La³⁺ between charged plates: what moves the bound state?

Two parallel plates, each with surface charge −σ, σ = 0.33 C/m², stand for two mica surfaces, and La³⁺ counterions neutralise them at T = 300 K. I want the response of three things: the ion layer at a single plate, the pressure across a narrow gap, and the gap at which that pressure vanishes. I change, one at a time, the valence, the surface charge, the permittivity, the temperature and the sharing of the charge between the plates. For each change I first argue the sign and then calculate the size.

Model and scales

The plates are infinite, uniformly charged hard walls. The ions are classical point charges qe, with q = 3, and there is no salt. The solvent is a continuum with an assumed relative permittivity ε = 80, which I give to the walls as well, so there are no image charges. All numbers below belong to this model. The height z of an ion is measured from a wall, and d is the width of the gap open to the ion centres. Pressures are counted from that of the ion-free solvent outside, and a positive pressure pushes the plates apart. Units are SI, and k is Boltzmann's constant.

I write σ_s = σ/e for the number of elementary charges per area and l_B = e²/(4πεε₀kT) for the Bjerrum length. One plate produces the field σ/(2εε₀) at any distance, so it pulls an ion with the constant force qeσ/(2εε₀). Setting this force equal to kT/μ defines the Gouy–Chapman length,

μ = 2εε₀kT/(qeσ) = 1/(2πq l_B σ_s).   (1)

The force per area between two sheets that each carry a charge density of magnitude σ is

P₀ = σ²/(2εε₀) = 2π l_B σ_s² kT = (σ_s/q) kT/μ.   (2)

The coupling parameter is the Coulomb energy of two ions a distance μ apart, in units of kT:

Ξ = q² l_B/μ = 2πq³ l_B² σ_s.   (3)

Two plates hold 2σ_s/q ions per area. I measure their lateral spacing by the radius a of the disc that belongs to one ion, πa² = q/(2σ_s). With (1) and (3) this is

a = μ√Ξ.   (4)

At a single plate the disc has twice the area, so the spacing is of the same order.

The single-particle term

Two ions a distance a apart have the Coulomb energy q² l_B kT/a = √Ξ kT. My first premise is Ξ ≫ 1, with the ions held by this repulsion at lateral distances R of order a or more. My second is that their heights differ by amounts h ≪ a. At a single plate this restricts me to z ≪ a, and between two plates to d ≪ a. Under these premises I replace the pair energy q² l_B kT/√(R² + h²) by q² l_B kT/R. The energy of the ions among themselves then contains neither the heights nor d. The partition function splits into a lateral factor, which contributes no normal force, and one integral over z for each ion.

At a single plate an ion has the energy kT z/μ, up to a constant. I normalise its Boltzmann factor to the σ_s/q ions per area that neutrality requires:

n(z) = (σ_s/(qμ)) exp(−z/μ) = 2π l_B σ_s² exp(−z/μ).   (5)

The mean height is μ, which by (4) is small against a when Ξ is large. The contact density obeys kT n(0) = P₀: the push of the ions on the wall balances their electrostatic pull on it.

Between two like plates the energy of an ion is kT[z/μ + (d − z)/μ] = kT d/μ. The two forces on it cancel, and the density is uniform, n = 2σ_s/(qd). By (2), the ions together have the energy 2P₀d per area, and the repulsion of the two plates adds −P₀d. The integral over z gives each ion the entropy k ln(d/μ), up to a constant. Omitting terms independent of d, I get the free energy per area

f = P₀[d − 2μ ln(d/μ)].   (6)

The pressure P = −∂f/∂d is

P/(2π l_B σ_s² kT) = 2μ/d − 1.   (7)

For reasoning about changes I write it as a push minus a pull:

P = P_id − P₀,   P_id = 2σkT/(qed).   (8)

The push P_id is the ideal-gas pressure of the confined ions. The pull is electrostatic: each plate is attracted by the ions with 2P₀ and repelled by the other plate with P₀. The push falls with d and the pull does not, so the like-charged plates attract beyond

d* = 2μ = 4εε₀kT/(qeσ).   (9)

Since ∂²f/∂d² = 2P₀μ/d² is positive, d* is a minimum of f, a bound state. It satisfies the second premise when d*/a = 2/√Ξ is small.

The reference state

For La³⁺ at the given charge I find l_B = 0.696 nm, μ = 0.0370 nm, Ξ = 169 and a = 0.481 nm. The contact density at a single plate is n(0) = 18.6 nm⁻³, and the pull is P₀ = 76.9 MPa. The bound state lies at d* = 0.0740 nm, where d*/a = 0.154.

To compare pressures I hold the plates at d₀ = 0.1 nm, where d₀/a = 0.208. The push there is P_id = 56.9 MPa, so P = −20.0 MPa, an attraction. Below, ΔP is the pressure after a change minus the pressure before it, at the same gap. In formulas for ΔP the symbols μ, P₀ and P_id keep their reference values.

Change 1: divalent ions in place of La³⁺

Reasoning. The total charge of the ions is fixed by the plates, so the pull stays as it is. Neutrality now takes 3/2 as many ions, and a plate holds each with 2/3 of the force. The layer at a single plate should therefore be thicker by a half. Its contact density, number per area divided by thickness, should not move. In the gap, more ions mean more push, so I expect a higher pressure and a bound state further out.

Calculation. By (1), μ rises to 0.0555 nm, while the prefactor 2π l_B σ_s² of (5) contains no q. By (8), ΔP = P_id/2, which is positive at every gap and equals 28.4 MPa at d₀. The bound state moves to 0.111 nm. This is beyond d₀, so the attraction there has turned into a repulsion, P = +8.44 MPa.

The coupling falls by the factor 8/27 to Ξ = 50.2, and d*/a grows to 0.282. Going on to q = 1 would give Ξ = 6.27 and d*/a = 0.798. That gap is comparable with the spacing, so my second premise is not met and I draw no prediction from (9) for monovalent ions.

Change 2: half the surface charge

Reasoning. The push counts ions and is linear in σ. The pull is a product of two charges and is quadratic. Halving σ removes half of the push and three quarters of the pull, so the balance must move outward. Wherever the plates attracted before, the pull was the larger term and it loses the larger fraction, so the pressure must rise. In a gap so narrow that the push exceeds 3/2 of the pull, the push loses more, and I expect the opposite sign. At a single plate, half as many ions spread over twice the height should leave a quarter of the contact density.

Calculation. Now μ = 0.0740 nm, n(0) = 4.64 nm⁻³ and Ξ = 84.7. The bound state doubles to 0.148 nm, with d*/a = 0.217. From (8),

ΔP = 3P₀/4 − P_id/2 = P₀(3/4 − μ/d).   (10)

This changes sign at d = 4μ/3 = 0.0493 nm. At d₀ it is +29.2 MPa, and the pressure becomes +9.22 MPa.

For a small change of charge the response is σ ∂P/∂σ = P_id − 2P₀ = 2P₀(μ/d − 1). At a fixed gap, P is thus a parabola in σ, with its maximum at the charge for which μ = d. For d₀ the strongest repulsion occurs at σ = 0.122 C/m², and attraction sets in at twice that charge, 0.244 C/m². Beyond the maximum, adding like charge to both plates lowers the pressure.

Change 3: half the permittivity

Reasoning. I take a second model solvent, with an assumed ε = 40. Every electrostatic force doubles, including the repulsion between the plates. The net electrostatic force is a pull, however, so it is the pull that doubles. The number of ions and the room they have are unchanged, and so is the push. I expect a lower pressure, by the same amount at every gap, and a bound state at half the distance. The layer at a single plate should be half as thick and twice as dense at contact.

Calculation. Equations (1) and (5) give μ = 0.0185 nm and n(0) = 37.1 nm⁻³. Equation (8) gives ΔP = −P₀ = −76.9 MPa, so that P = −96.9 MPa at d₀. The bound state moves in to 0.0370 nm. The coupling grows fourfold, to Ξ = 678. The spacing a is fixed by neutrality and does not contain ε, so d*/a halves to 0.0768, and the bound state meets the second premise with more room than before.

Change 4: warming to 330 K

Reasoning. The prefactor 2π l_B σ_s² kT in (7) seems to grow with temperature, but l_B kT does not depend on T at fixed ε. The pull is then unchanged, while the push grows in proportion to T. Warming by a tenth should raise the pressure by a tenth of the push and move the bound state out by a tenth. If ε falls on warming, the effect of change 3 works against this. Since d* contains the product εT, the bound state should move inward when ε falls faster than 1/T.

Calculation. At fixed ε, I find d* = 0.0814 nm and ΔP = +5.69 MPa at d₀. The contact density at a single plate, P₀/kT, drops to 16.9 nm⁻³.

For the competing case I let ε vary as T^(−s). The pressure is a derivative of f at fixed temperature, so (8) and (9) hold with the value of ε at each temperature, and

∂ ln d*/∂ ln T = 1 − s,   T ∂P/∂T = P_id − sP₀.   (11)

At s = 1 the lengths μ and d* and the coupling Ξ are all independent of T. With an assumed exponent s = 1.5, the permittivity falls to 69.3 at 330 K and the bound state moves in to 0.0705 nm. By (11), slight warming then lowers the pressure at gaps above 2μ/s = 0.0493 nm, which includes d₀. For the full step I get ΔP = −6.13 MPa. The same warming thus has opposite effects in the two model solvents, and a prediction of its sign needs s as an input.

Change 5: unequal plates at the same total charge

I give the plate at z = 0 the charge −σ(1 + η) and the other the charge −σ(1 − η), with 0 < η < 1. The number of ions is unchanged, and μ, P₀ and a keep their definitions in terms of the mean σ.

Reasoning. Reversing η merely exchanges the plates, so the pressure is even in η and the response starts at η². Two effects compete. The repulsion between the plates falls to (1 − η²)P₀, which lowers the pressure by η²P₀ at every gap. The forces on an ion also cease to cancel, and its energy in units of kT becomes

(1 + η)z/μ + (1 − η)(d − z)/μ = d/μ + η(2z − d)/μ.   (12)

The ions can gain by moving toward the more highly charged plate. They gain more in a wider gap, so this effect pushes the plates apart.

The last term of (12) has zero mean over a uniform density. By second-order perturbation theory it lowers the free energy of an ion, in units of kT, by half its variance, η²d²/(6μ²). Multiplying by 2σ_s kT/q = 2P₀μ, differentiating and adding the first effect, I expect

ΔP ≈ η²P₀[2d/(3μ) − 1].   (13)

This is negative below d = 3μ/2 and positive above. At d = 2μ it is η²P₀/3, and the slope of (7) there is −P₀/(2μ). The bound state should therefore move outward by the fraction η²/3.

Calculation. The Boltzmann factor of (12) integrates over the gap to (μ/η) exp(−d/μ) sinh y, where y = ηd/μ. With the energy −(1 − η²)P₀d of the plates, and again without terms independent of d,

f = P₀[(1 + η²)d − 2μ ln sinh y],

P/P₀ = 2η coth y − 1 − η².   (14)

Expanding (14) to order η² returns (7) plus (13). The pressure vanishes where tanh y = 2η/(1 + η²), that is at y = 2 artanh η, so

d* = (μ/η) ln[(1 + η)/(1 − η)].   (15)

I take η = 1/2, so that one plate has three times the charge of the other. Then d* = 2μ ln 3 = 0.0813 nm, an outward shift of 9.9 %, where the argument at order η² gave 8.3 %. At d₀ the density at the more highly charged plate is exp(2y) = 14.9 times that at the other. The pressure is −8.18 MPa, still an attraction, and ΔP = +11.8 MPa. The estimate (13) has this sign and is larger, 15.4 MPa. As η approaches 1, (15) grows without bound, so the premise d* ≪ a also limits how unequal I may make the plates.

To compare the pressure (14) of unequal plates with the push minus pull (8) of like plates, I plot both against the gap at T = 300 K, for the reference state and for changes 1, 2, 3 and 5, each made alone. Each curve crosses zero at its bound state, which moves inward from the reference value d* = 0.0740 nm when ε is halved and outward in the other three cases. The curve for divalent ions lies above the reference at every gap and that for half the permittivity below it, whereas the curves for half the charge and for unequal plates cross it, so the sign of those two responses depends on the gap.

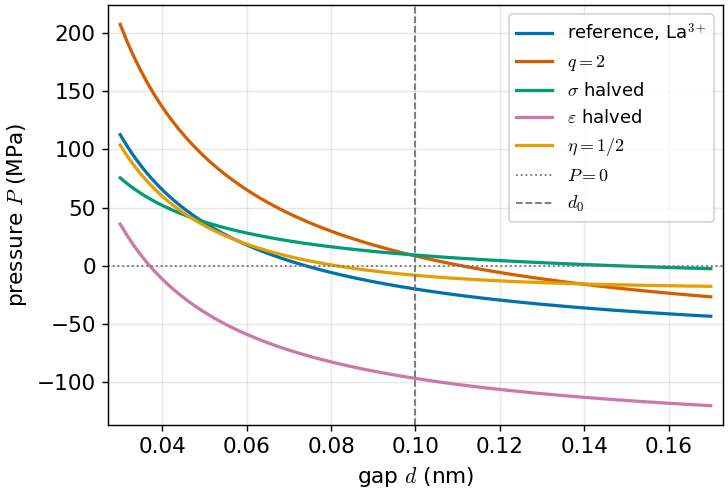

Do the signs survive the term I dropped?

To size the dependence of the pair energy on h, I add a premise about the lateral order. The neighbours of an ion are absent within the lateral radius a and have their mean areal density 1/(πa²) outside it, so that the hole displaces one ion's worth of charge. Assigning half of each pair energy to the ion, I find the dropped energy w for a height difference h:

w/kT = (q² l_B/a²) ∫ [R/√(R² + h²) − 1] dR = −[√(a² + h²) − a]/μ ≈ −h²/(2aμ).   (16)

The integral runs from a to infinity, I have used q² l_B/a² = 1/μ, and the last form is the leading order in h/a.

In first-order perturbation theory I average (16) over the independent heights of the single-particle term. The mean of h² is then twice the variance V of z, and the free energy per area gains −2P₀V/a. For like plates V = d²/12, which adds to the pressure

P₁ = P₀d/(3a).   (17)

The correction is repulsive, and relative to the pull it is of order d/a, the ratio that my second premise takes to be small. In the reference state it is 5.32 MPa at d₀. To first order it moves the bound state outward by the fraction 2/(3√Ξ), or 5.1 %. For unequal plates the density is proportional to exp(−2ηz/μ), and the same steps give

V = (μ/(2η))² (1 − y²/sinh²y),   P₁ = P₀(d/a)(y coth y − 1)/sinh²y.   (18)

I can now set each response ΔP at d₀ beside the change ΔP₁ of the correction. The shifts of d* are those of the single-particle term.

Change | d*, new/reference | ΔP (MPa) | ΔP₁ (MPa)
q from 3 to 2 | 1.50 | +28.4 | +1.2
σ halved | 2 | +29.2 | -4.4
ε halved | 0.500 | -76.9 | +5.3
warmer, ε fixed | 1.10 | +5.7 | 0
warmer, s = 1.5 | 0.953 | -6.1 | +0.8
η = 1/2 | 1.10 | +11.8 | -2.6

In every row ΔP₁ is less than a quarter of ΔP in magnitude, so each predicted sign of the pressure response survives this correction.

In the single-particle term the first two rows have nearly the same ΔP at d₀. With the correction included, the response to the lower valence exceeds that to the lower surface charge by 4.8 MPa. The layer at a single plate tells the two changes apart already in the single-particle term. Lowering the valence leaves the contact density unchanged and thickens the layer by a half, whereas halving the charge cuts the contact density to a quarter and doubles the thickness.